Power-law blinking with a cutoff on the on times

An emitter switches between intensity I = 1 (on) and I = 0 (off), starting an on period at t = 0. All durations are independent. Without a cutoff, on and off times share a density with tail t^(−1−α), 0 < α < 1, whose Laplace transform is 1 − As^α at small s, with A constant. We take the scaling limit, in which the microscopic time A^(1/α) goes to zero with all other times fixed. The assumption examined here is that the on-time tail continues indefinitely.

A symmetric one-dimensional random walk with step time τ supplies such a tail. Its probabilities of being at the origin have the generating function U = 1/√(1 − y²), and the generating function F of its first returns obeys U = 1 + FU. Setting y = e^(−sτ) gives F ≈ 1 − √(2τs), so α = 1/2.

1. Where the assumption enters

Let x be the time-averaged intensity over a window T, and let ⟨…⟩ average over emitters. Write the on- and off-time transforms as a(s) = 1 − Aφ(s) and b(s) = 1 − As^α. Let G be the Laplace transform in T of ⟨exp(−uxT)⟩, and put p = s + u. Each complete cycle contributes a factor a(p)b(s), and the window ends during either an on or an off period:

G = {[1 − a(p)]/p + a(p)[1 − b(s)]/s} / [1 − a(p)b(s)].

As A → 0 this becomes

G = 1/s − u w(p)/(sp), with w(p) = φ(p)/[φ(p) + s^α].   (1)

Predict: with φ(s) = s^α, does the distribution of x narrow as T grows?

It does not. Multiplying s and u by a common factor divides G by that factor, so the distribution is independent of T and ergodicity is broken. This step needs the assumption. The distribution is the Lamperti law. For α = 1/2, equation (1) reads ⟨1/(s + ux)⟩ = 1/√(sp), which is solved by the density 1/[π√(x(1 − x))].

2. Dropping the assumption

Multiply the on-time density by e^(−kt) and renormalise. Its transform becomes b(s + k)/b(k), so

φ(s) = (s + k)^α − k^α.   (2)

Predict: for z = kT ≪ 1, is the first correction linear in z?

It is of order z^α. The cutoff removes a weight 1 − b(k) = Ak^α, and renormalising produces the last term of (2). With ε = (k/s)^α we have φ = s^α[1 − ε + O(k/s)], where ε dominates k/s because α < 1.

Expanding (1) in u gives the transforms

T⟨x⟩ ↔ w/s²,   T²⟨x²⟩ ↔ 2w/s³ − 2w′/s²,   (3)

where w and w′ = dw/dp are taken at p = s. To first order in ε,

w ≈ (1 − ε)/(2 − ε) ≈ 1/2 − ε/4,
w′ ≈ α/[s(2 − ε)²] ≈ α(1 + ε)/(4s).

Invert with s^(−ν) ↔ T^(ν−1)/Γ(ν), where Γ is the gamma function, and write c = z^α/Γ(2 + α):

⟨x⟩ ≈ 1/2 − c/4,
Var x ≈ (1 − α)/4 − αc/[4(2 + α)].

The relative variance E = Var x/⟨x⟩² measures the ergodicity breaking, since it is zero when all time averages agree.

Predict: for α = 1/2, does a weak cutoff lower E?

It raises E, because the squared mean falls by a larger fraction than the variance:

⟨x⟩ ≈ (1/2)[1 − (2/3)√(z/π)],
E ≈ (1/2)[1 + (4/5)√(z/π)].   (4)

3. The spectrum

Define the two-sided spectrum S = ⟨|∫₀ᵀ I e^(−iωt) dt|²⟩/T with ω = 2πf > 0, and let ωT → ∞ at fixed z. Integration by parts turns the integral into a sum of ±e^(−iωt)/(iω) over the switches, plus a bounded end term that drops out in this limit.

After a switch to on, the signed relative phase factors of later switches average to −a + ab − a²b + …, with a and b taken at s = iω. After a switch to off, exchange a and b. Adding both geometric series, their complex conjugates and the two diagonal terms of each cycle gives

S ≈ [2n/(Tω²)] Re[(1 − a)(1 − b)/(1 − ab)].

Here n is the mean number of cycles, with transform

n ↔ 1/{s[1 − a(s)b(s)]} = 1/{As[φ(s) + s^α]}.   (5)

Predict: does the cutoff change the frequency dependence or the amplitude?

It changes the amplitude. Since k/ω = z/(ωT) → 0, the real part tends to (A/2)ω^α cos(πα/2), as without a cutoff. The transform (5) becomes (1 + ε/2)/(2As^(1+α)). With R the ratio of n to its value at k = 0,

S ≈ R T^(α−1) ω^(α−2) cos(πα/2)/[2Γ(1 + α)],
R ≈ 1 + Γ(1 + α)z^α/[2Γ(1 + 2α)].   (6)

At k = 0 the spectrum ages as T^(α−1) f^(α−2). For α = 1/2 the cutoff multiplies it by R ≈ 1 + √(πz)/4.

4. Size for a model CdSe nanorod

Model the nanorod with an assumed exponent α = 0.5 and an assumed on-time cutoff 1/k = 100 s. The results below belong to this model.

Predict: for T = 1 s, z is 1.0 %. Are the corrections that small?

Each entry is a change in percent from the value without a cutoff. The first number comes from (4) or (6). The number in brackets comes from inverting (3) and (5) numerically with the unexpanded φ of (2).

T = 1 s: ⟨x⟩ falls by 3.76 (3.76), E rises by 4.51 (4.50), S rises by 4.43 (4.43).

T = 10 s: ⟨x⟩ falls by 11.9 (11.8), E rises by 14.3 (14.0), S rises by 14.0 (13.8).

T = 100 s: ⟨x⟩ falls by 37.6 (34.3), E rises by 45.1 (37.2), S rises by 44.3 (39.6).

In the shortest window each change exceeds 3z, because it grows as √z. At T = 10 s the largest error among the first-order changes is 1.9 % of the unexpanded change. At T = 100 s the premise z ≪ 1 no longer holds, and first order overestimates all three changes.

The first-order changes from (4) are compared with the unexpanded ones in the plot, which shows the fall of ⟨x⟩ and the rise of E against the window T for α = 0.5 and 1/k = 100 s. The curves of each pair grow as √z and stay close together up to about T = 10 s, where both changes already exceed a tenth. They separate as T approaches the cutoff time, with first order lying higher, more so for E than for ⟨x⟩.

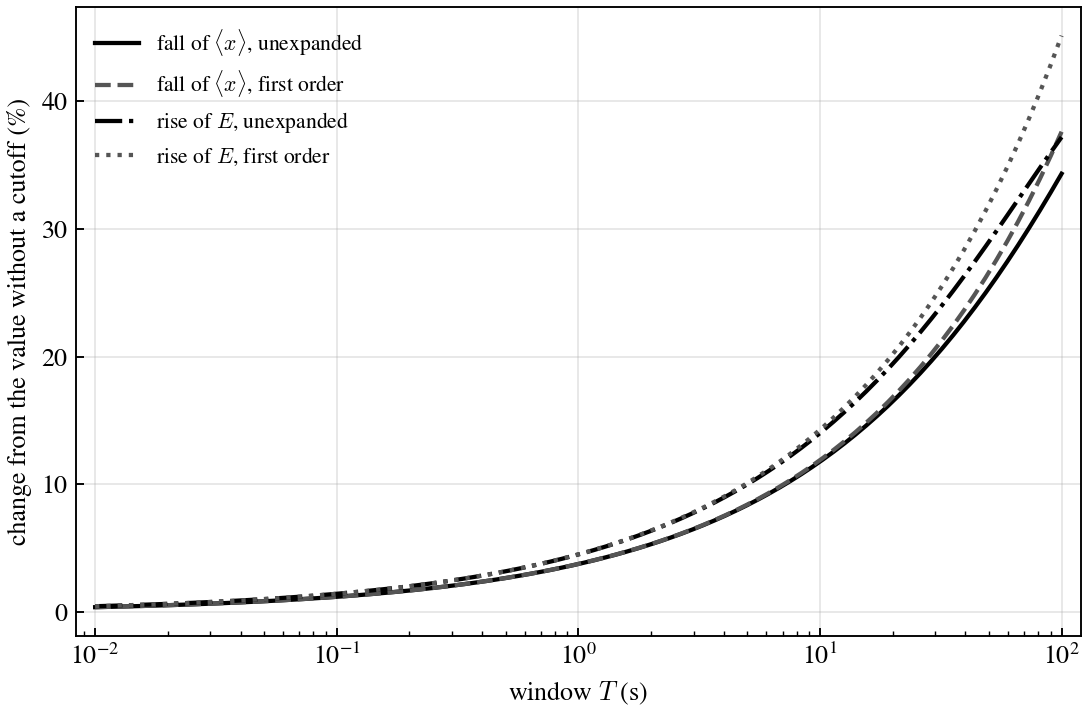

By (4), keeping the fall of the mean below a small fraction δ requires T < 9πδ²/(4k). For δ = 1.0 % the window must be shorter than 0.0707 s, although the cutoff time is 100 s.